## The g factor of a ²Π radical between Hund's cases (a) and (b)

**Lecturer:** Here is the problem. Model the OH radical as a ²Π rotor with assumed spin–orbit constant $A/(hc)$ = −150 cm⁻¹ and assumed rotational constant $B/(hc)$ = 20 cm⁻¹. It sits in a field $B_0$ = 0.7 T. Find $g_J$ of the lower $J=3/2$ level, $F_1$, and the frequency of the transition $M_J\to M_J+1$ within it.

Take $g_L=1$ and $g_e=2$, and treat the field to first order. Leave out Λ-doubling, hyperfine structure, the rotational magnetic moment and the components of $\mathbf L$ perpendicular to the axis. The sign convention is $E_Z=+g_J\mu_B B_0M_J$.

**Student:** Why derive anything? $A$ is negative, so $F_1$ is ²Π₃/₂. Case (a) gives $g_J=(\Lambda+2\Sigma)\Omega/[J(J+1)]=4/5$.

**Lecturer:** That assumes $\Omega$ is sharp. The Hamiltonian is

$$H=B(\mathbf J-\mathbf S)^2+A L_zS_z ,$$

and $-2B\,\mathbf J\cdot\mathbf S$ mixes $\Omega=3/2$ ($\Sigma=1/2$) with $\Omega=1/2$ ($\Sigma=-1/2$). Take $\Lambda=+1$; reflection gives $\Lambda=-1$ the same $g_J$. For $J\ge 3/2$ both states exist, and

$$\langle\mathbf J\cdot\mathbf S\rangle_{\rm diag}=\Omega\Sigma,\qquad \langle\tfrac32|\mathbf J\cdot\mathbf S|\tfrac12\rangle=\tfrac r2,\qquad r=\sqrt{(J-\tfrac12)(J+\tfrac32)} .$$

With $Y=A/B$ and the order $\Omega=3/2,\,1/2$, this gives

$$\frac HB=(J+\tfrac12)^2+\begin{pmatrix}-a&-r\\-r&a\end{pmatrix},\qquad a=1-\frac Y2 .$$

**Student:** And the lower state?

**Lecturer:** Write it as $\cos\theta\,|\tfrac32\rangle+\sin\theta\,|\tfrac12\rangle$. Its energy is

$$\frac EB=(J+\tfrac12)^2-a\cos2\theta-r\sin2\theta .$$

The minimum lies at $\cos2\theta=2a/X$ and $\sin2\theta=2r/X$, where

$$X=2\sqrt{a^2+r^2}=\sqrt{4(J+\tfrac12)^2+Y(Y-4)} .$$

The upper state, $F_2$, is orthogonal to it, so both $\cos2\theta$ and $\sin2\theta$ change sign.

**Student:** The field acts on $\mathbf L+2\mathbf S$ along a laboratory axis. Your states are written in the molecular frame.

**Lecturer:** The projection theorem connects them. Within one level $J$,

$$g_J=\frac{\langle\mathbf J\cdot(\mathbf L+2\mathbf S)\rangle}{J(J+1)} .$$

The scalar product can be evaluated in the molecular frame. There $\mathbf J\cdot\mathbf L$ becomes $\Lambda\Omega$, so

$$\mathbf J\cdot(\mathbf L+2\mathbf S)=\begin{pmatrix}3&r\\r&0\end{pmatrix}.$$

**Student:** I object to the signs. The off-diagonal element is $-r$ in $H$ and $+r$ here. With another phase for $|\tfrac12\rangle$, your cross term would subtract.

**Lecturer:** Reversing that phase reverses the off-diagonal elements of both matrices. Then $\sin2\theta$ changes sign together with $r$ in the second matrix, and their product stays the same. For $F_1$,

$$\langle\mathbf J\cdot(\mathbf L+2\mathbf S)\rangle=3\cos^2\theta+r\sin2\theta=\frac32+\frac{3a+2r^2}{X}.$$

Inserting $a$ and $r$, and reversing the second term for $F_2$, gives

$$\boxed{g_J=\frac{1}{J(J+1)}\left[\frac32\pm\frac{2(J-\frac12)(J+\frac32)-\frac{3Y}{2}+3}{X}\right]}$$

with the upper sign for $F_1$ and the lower sign for $F_2$.

**Student:** Does it return my 4/5?

**Lecturer:** Let $Y\to-\infty$. Then $X/|Y|\to1$, and the fraction tends to $3/2$. So $F_1$ gets $3/[J(J+1)]$, which is 4/5 at $J=3/2$, and $F_2$, now pure ²Π₁/₂, gets zero. At $Y=0$, which is case (b), the formula gives $g_J=1$ for $F_1$ with $J=3/2$.

Now the numbers:

- $Y$ = (−150 cm⁻¹)/(20 cm⁻¹) = −7.50, a pure number.
- $X=\sqrt{4\cdot2^2+Y(Y-4)}$ = 10.11.
- $g_J=\frac{4}{15}\left[\frac32+\left(9-\frac{3Y}{2}\right)/X\right]$ = 0.934.

**Student:** How much $\Omega=1/2$ character is that?

**Lecturer:** $\sin^2\theta=\frac12(1-2a/X)$, or 3.0 percent.

**Student:** Yet $g_J$ rises by 16.8 percent above 4/5. So small an admixture can't do that.

**Lecturer:** It can, through the cross term. The diagonal part, $3\cos^2\theta/[J(J+1)]$, drops to 0.776. The cross term, $r\sin2\theta/[J(J+1)]$, adds 0.158. It contains the amplitude $\sin\theta$ to first order, whereas the diagonal loss contains its square.

As $Y$ becomes more negative, the cross term dies out slowly, so $g_J$ stays visibly above 4/5 even where the diagonal part has practically reached that value. The curves show $g_J$ of $F_1$ and its two parts against $Y=A/B$, with $J=3/2$ held fixed. The vertical line marks our model radical at $Y$ = −7.50.

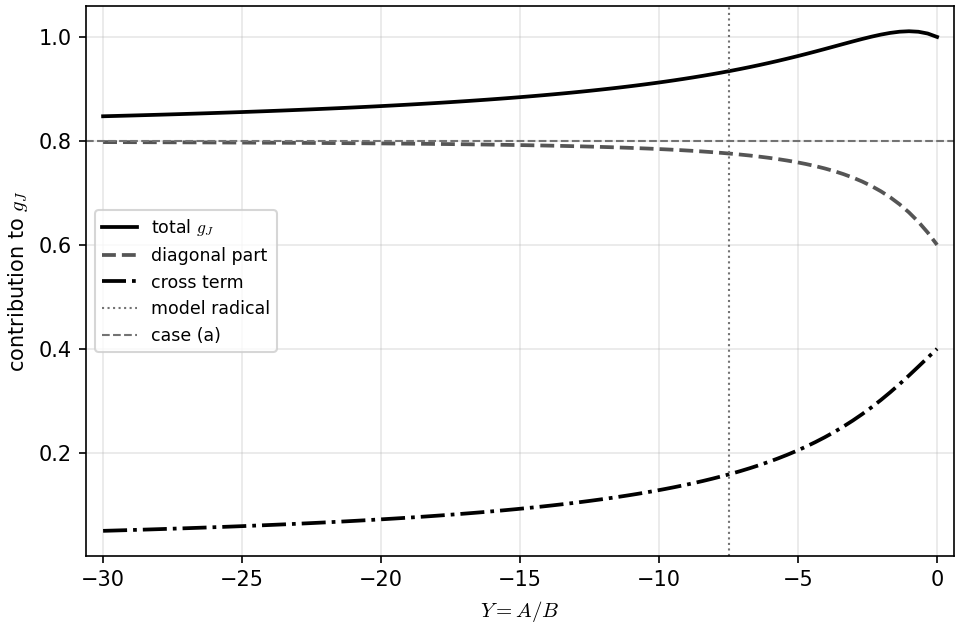

**Student:** Then the frequency follows from the spacing of adjacent $M_J$ levels?

**Lecturer:** Yes, $h\nu=g_J\mu_BB_0$:

$$\nu=\frac{g_J\,\mu_B B_0}{h}$$

With $\mu_B$ = 9.274 × 10⁻²⁴ J/T, $B_0$ = 0.7 T and $h$ = 6.626 × 10⁻³⁴ J s, the teslas and joules cancel and leave s⁻¹. The result is $\nu$ = 9.15 GHz. Your case (a) value would have given 7.84 GHz.

**Answer for the model radical:** $g_J$ = 0.934 and $\nu$ = 9.15 GHz.